# T-matrix golden rule, optical theorem and a vacancy in graphene

**Conventions.** $H_0|k\rangle=E_k|k\rangle$, with box-normalised states in a sheet of $N$ unit cells. The perturbation $V$ is Hermitian and acts in a bounded region, so its matrix elements between these states scale as $1/N$. The limit $N\to\infty$ is taken before the switching rate $\eta\to0^+$. Final states satisfy $f\neq i$ unless stated otherwise. On-shell matrix elements are assumed to have finite limits that are continuous in $E_f$. Spin is conserved, and all densities of states are per spin.

## Problem 1. Adiabatic switching, order by order

The perturbation is $Ve^{\eta t}$, and the system is in $|i\rangle$ at $t\to-\infty$. Find the transition rate at $t=0$ to all orders, assuming that the perturbation series converges uniformly in $\eta$.

**Solution.** The interaction-picture amplitudes obey

$$i\hbar\,\dot c_f=\sum_k V_{fk}\,e^{\eta t}e^{i(E_f-E_k)t/\hbar}c_k .$$

The claim is that the term of order $n\ge1$ is

$$c_f^{(n)}(t)=\frac{T^{(n)}_{fi}\,e^{n\eta t}e^{i(E_f-E_i)t/\hbar}}{E_i-E_f+in\hbar\eta},\qquad T^{(1)}=V,\quad T^{(n+1)}=V\,\frac{1}{E_i-H_0+in\hbar\eta}\,T^{(n)} .$$

For $n=1$ this is the time integral of $V_{fi}e^{\eta t}e^{i(E_f-E_i)t/\hbar}/(i\hbar)$. Inserting order $n$ on the right of the equation of motion gives the time factor $e^{(n+1)\eta t}e^{i(E_f-E_i)t/\hbar}$. Its integral supplies the denominator $E_i-E_f+i(n+1)\hbar\eta$, which proves the claim by induction.

With $x=E_i-E_f$, the rate at $t=0$ is

$$\frac{d}{dt}|c_f|^2=\sum_{n,m\ge1}T^{(n)}_{fi}T^{(m)*}_{fi}K_{nm}(x),\qquad K_{nm}=\frac{(n+m)\eta}{(x+in\hbar\eta)(x-im\hbar\eta)} .$$

Closing the contour in the upper half-plane around $x=im\hbar\eta$ gives

$$\int_{-\infty}^{\infty}K_{nm}\,dx=(n+m)\eta\,\frac{2\pi i}{i(n+m)\hbar\eta}=\frac{2\pi}{\hbar}.$$

The kernel depends on $x$ through $x/\eta$, apart from a prefactor $1/\eta$, and contracts to $x=0$. Hence $K_{nm}\to(2\pi/\hbar)\,\delta(x)$ for every pair $n,m$, and the double sum factorises:

$$W_{fi}=\frac{2\pi}{\hbar}|T_{fi}|^2\,\delta(E_f-E_i),\qquad T=\sum_n T^{(n)}=V+V\frac{1}{E_i-H_0+i0}T .$$

## Problem 2. Removing the convergence premise

A vacancy is a strong perturbation, for which the series need not converge. Let the full $V$ be switched on at time $\tau<0$, and superpose the resulting states with weight $\eta e^{\eta\tau}$. Show that the same rate follows without an expansion in $V$.

**Solution.** Put $H=H_0+V$, $\varepsilon=\hbar\eta$ and $z=E_i+i\varepsilon$. At $t=0$,

$$|\psi\rangle=\eta\int_{-\infty}^0 d\tau\,e^{\eta\tau}e^{i(H-E_i)\tau/\hbar}|i\rangle=\frac{i\varepsilon}{z-H}|i\rangle .$$

Multiply by $z-H$, move $V|\psi\rangle$ to the right and apply $G_0(z)=(z-H_0)^{-1}$. Since $G_0(z)\,i\varepsilon|i\rangle=|i\rangle$,

$$|\psi\rangle=|i\rangle+G_0(z)V|\psi\rangle .$$

Define $T(z)|i\rangle=V|\psi\rangle$. Acting with $V$ on the last equation gives $T=V+VG_0(z)T$, now without a series. The final-state amplitude is

$$\langle f|\psi\rangle=\frac{T_{fi}}{E_i-E_f+i\varepsilon}.$$

The scattered part of the norm scales as $1/N$ at fixed $\varepsilon$, so $\langle\psi|\psi\rangle\to1$. The Schrödinger equation gives

$$\frac{d}{dt}|\langle f|\psi\rangle|^2=\frac{2}{\hbar}\,\mathrm{Im}\big[\langle f|V|\psi\rangle\langle f|\psi\rangle^*\big]=\frac{2}{\hbar}|T_{fi}|^2\frac{\varepsilon}{(E_i-E_f)^2+\varepsilon^2}.$$

The last fraction tends to $\pi\delta(E_f-E_i)$, which reproduces the rate of Problem 1.

## Problem 3. Optical theorem

Express the total rate out of $|i\rangle$ through the single matrix element $T_{ii}$.

**Solution.** The adjoint equation is $T^\dagger=V+T^\dagger G_0^\dagger V$, so $V=T^\dagger-T^\dagger G_0^\dagger V$. Insert this for the $V$ in front of $G_0T$:

$$T=V+T^\dagger G_0T-T^\dagger G_0^\dagger\,(VG_0T).$$

Now use $VG_0T=T-V$ and $T^\dagger G_0^\dagger V=T^\dagger-V$:

$$T-T^\dagger=T^\dagger(G_0-G_0^\dagger)T .$$

For $\varepsilon\to0^+$, $G_0-G_0^\dagger\to-2\pi i\,\delta(E_i-H_0)$. The diagonal element is

$$2i\,\mathrm{Im}\,T_{ii}=-2\pi i\sum_f|T_{fi}|^2\delta(E_f-E_i).$$

The term $f=i$ scales as $1/N^2$ at fixed $\varepsilon$, while the whole sum scales as $1/N$, so this term drops out. Hence

$$\sum_fW_{fi}=-\frac{2}{\hbar}\,\mathrm{Im}\,T_{ii}.$$

Since $V_{ii}$ is real, the first-order part of $T_{ii}$ contributes nothing. The total rate of order $V^2$ comes from the second-order part of $T_{ii}$.

## Problem 4. Point impurity and unitarity limit

Let $V=U|0\rangle\langle0|$, where $|0\rangle$ is one normalised site orbital. Find $T$ and the largest modulus it can have at a given energy.

**Solution.** Define $g(E)=\langle0|(E-H_0+i0)^{-1}|0\rangle$. The ansatz $T=|0\rangle t\langle0|$ turns the equation for $T$ into $t=U+Ugt$, so

$$t(E)=\frac{U}{1-Ug(E)},\qquad \frac1t=\frac1U-g(E).$$

The local density of states is $\rho(E)=\sum_k|\langle0|k\rangle|^2\delta(E-E_k)$, and $\mathrm{Im}\,g=-\pi\rho$. For real $U$ this gives $\mathrm{Im}(1/t)=\pi\rho$. A complex number is at least as large in modulus as its imaginary part, so for $\rho>0$

$$|t|\le\frac{1}{\pi\rho(E)},\qquad\text{with equality if and only if}\quad \frac1U=\mathrm{Re}\,g(E).$$

Also $\mathrm{Im}\,t=-|t|^2\,\mathrm{Im}(1/t)=-\pi\rho|t|^2$, which is the optical theorem for this impurity.

## Problem 5. Local Green function near the Dirac point

Model graphene by two valleys with $E=\pm\hbar vq$, where $q$ is measured from the valley centre. The Hamiltonian at each $q$ has zero diagonal in the two-sublattice basis. The cones end at $|E|=D$, chosen so that each site carries one state per spin. The cell area is $A_c$. Find $\rho(E)$ and $g(E)$ for $0<|E|<D$.

**Solution.** The zero diagonal gives every eigenstate equal weight on both sublattices, hence $|\langle0|k\rangle|^2=1/(2N)$. One valley has $|E|/(2\pi\hbar^2v^2)$ states per area and energy. Two valleys and sublattice weight $1/2$ give

$$\rho(E)=A_c\cdot2\cdot\frac12\cdot\frac{|E|}{2\pi\hbar^2v^2}=\frac{A_c|E|}{2\pi\hbar^2v^2}.$$

The condition $\int_{-D}^{D}\rho\,dE=1$ fixes

$$D=\hbar v\sqrt{\frac{2\pi}{A_c}},\qquad \rho(E)=\frac{|E|}{D^2}.$$

For $\mathrm{Im}\,z>0$, combining the energies $\pm\epsilon$ yields

$$g(z)=\int_{-D}^{D}\frac{|\epsilon|/D^2}{z-\epsilon}\,d\epsilon=\frac{2z}{D^2}\int_0^D\frac{\epsilon\,d\epsilon}{z^2-\epsilon^2}=-\frac{z}{D^2}\ln\!\Big(1-\frac{D^2}{z^2}\Big),$$

with the principal logarithm. As $z\to E+i0$, its argument approaches the negative real axis from above for $E>0$ and from below for $E<0$. Therefore

$$g(E)=-\frac{E\,\Lambda(E)}{D^2}-\frac{i\pi|E|}{D^2},\qquad \Lambda(E)=\ln\frac{D^2-E^2}{E^2}.$$

## Problem 6. The vacancy

A vacancy removes one site orbital and leaves the rest of the lattice unchanged.

(a) Find its $t(E)$ and compare it with the unitarity limit.

(b) Find the lifetime $\tau$ of a Bloch state for an areal density $n_v$ of randomly placed vacancies whose rates add.

(c) Evaluate the model for $n_v=$ 10¹¹ cm⁻², with assumed parameters $v=$ 10⁶ m/s and $A_c=$ 0.05 nm².

(d) Find the energy nearest the Dirac point at which an impurity of assumed finite strength $U=$ 100 eV reaches the unitarity limit.

**Solution (a).** The full local Green function is $g+g^2t=g/(1-Ug)$. It vanishes for $U\to\infty$, so this limit removes the orbital from the spectrum at finite energy. Then

$$t(E)=-\frac1{g(E)}=\frac{D^2}{E\Lambda+i\pi|E|},\qquad |t|=\frac{D^2}{|E|\sqrt{\Lambda^2+\pi^2}} .$$

Relative to the limit $1/(\pi\rho)=D^2/(\pi|E|)$,

$$\pi\rho|t|=\frac{\pi}{\sqrt{\Lambda^2+\pi^2}} .$$

As $E\to0$, $\Lambda\to\infty$: $|t|$ diverges, but its ratio to the unitarity limit tends to zero. An infinite potential is thus different from unitary scattering at a given energy near the Dirac point.

**Solution (b).** For one vacancy $|T_{ii}|=|t|/(2N)$ with the phase of $t$, that is $T_{ii}=t/(2N)$, and the optical theorem gives the rate $-\mathrm{Im}\,t/(\hbar N)$. The sheet area is $NA_c$, so it holds $n_vNA_c$ vacancies. Their added rates are

$$\frac1\tau=-\frac{n_vA_c}{\hbar}\,\mathrm{Im}\,t=\frac{n_vA_c}{\hbar}\,\frac{\pi D^2}{|E|(\Lambda^2+\pi^2)} .$$

With $A_cD^2=2\pi\hbar^2v^2$,

$$\boxed{\frac1\tau=\frac{2\pi^2\hbar v^2n_v}{|E|\,(\Lambda^2+\pi^2)}}$$

Define the scattering width $\sigma$ by $1/\tau=n_vv\sigma$, and let $q=|E|/(\hbar v)$. Then

$$\sigma=\frac2q\,\frac{\pi^2}{\Lambda^2+\pi^2}\le\frac2q .$$

The value $2/q$ is the unitarity limit for the width, since $\sigma\propto|\mathrm{Im}\,t|=\pi\rho|t|^2\le1/(\pi\rho)$. The modulus $|T_{fi}|=|t|/(2N)$ is the same for all final states on the energy shell, and both valleys have the same density of states. Half of the rate therefore leads into the other valley.

**Solution (c).** The cutoff is $D=$ 7.38 eV. The formulas of (a) and (b) give:

| $E$ (eV) | $\lvert t\rvert$ (eV) | $1/(\pi\rho)$ (eV) | $\pi\rho\lvert t\rvert$ | $\sigma$ (nm) | $\tau$ (fs) |
|---|---|---|---|---|---|
| 0.05 | 104 | 347 | 0.300 | 2.37 | 422 |
| 0.1 | 59.4 | 173 | 0.343 | 1.55 | 645 |
| 0.2 | 34.6 | 86.6 | 0.399 | 1.05 | 953 |

Across the table the lifetime grows with energy. At the lowest energy $\hbar/(\tau E)=$ 0.0312, so the lifetime broadening $\hbar/\tau$ is less than a tenth of the energy measured from the Dirac point. These are values of the cone model with its assumed parameters.

**Solution (d).** Equality in Problem 4 requires $1/U=-E\Lambda/D^2$. For $U>0$ and $|E|<D/\sqrt2$, where $\Lambda>0$, the energy must be negative. With $y=|E|/D$ the condition reads

$$y\ln\!\Big(\frac1{y^2}-1\Big)=\frac DU .$$

The root nearest zero gives $E=$ −0.0557 eV, where $|t|=1/(\pi\rho)=$ 311 eV. The left side is positive for small $y>0$ and vanishes as $y\to0^+$, so this root moves to $y=0$ as $U\to\infty$. Of the energies at which the impurity reaches the unitarity limit, the one nearest zero thus approaches the Dirac point as the impurity becomes a vacancy.

How close do strong impurities and a vacancy come to the unitarity limit below the Dirac point? The figure shows $|t|$ against $|E|$ for $E<0$, with $v=$ 10⁶ m/s and $A_c=$ 0.05 nm² held fixed. Each finite $U$ touches the limit at one energy in this range, which lies nearer the Dirac point for the larger $U$, while the vacancy stays below the limit throughout and falls further behind it towards the Dirac point, even as its $|t|$ grows.

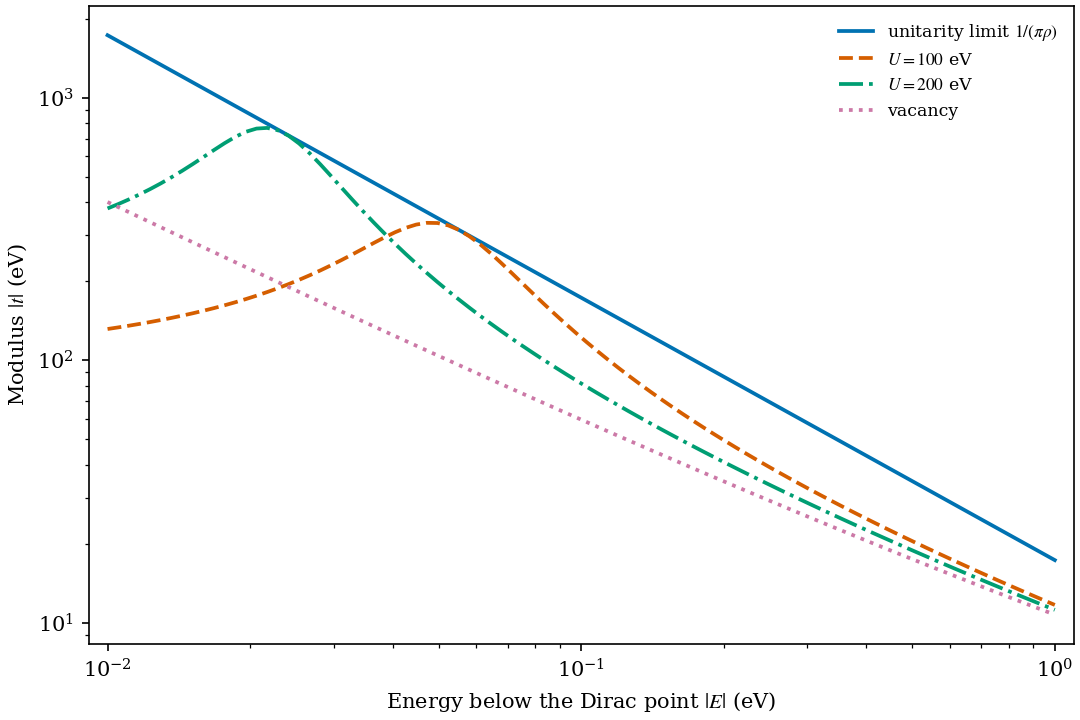

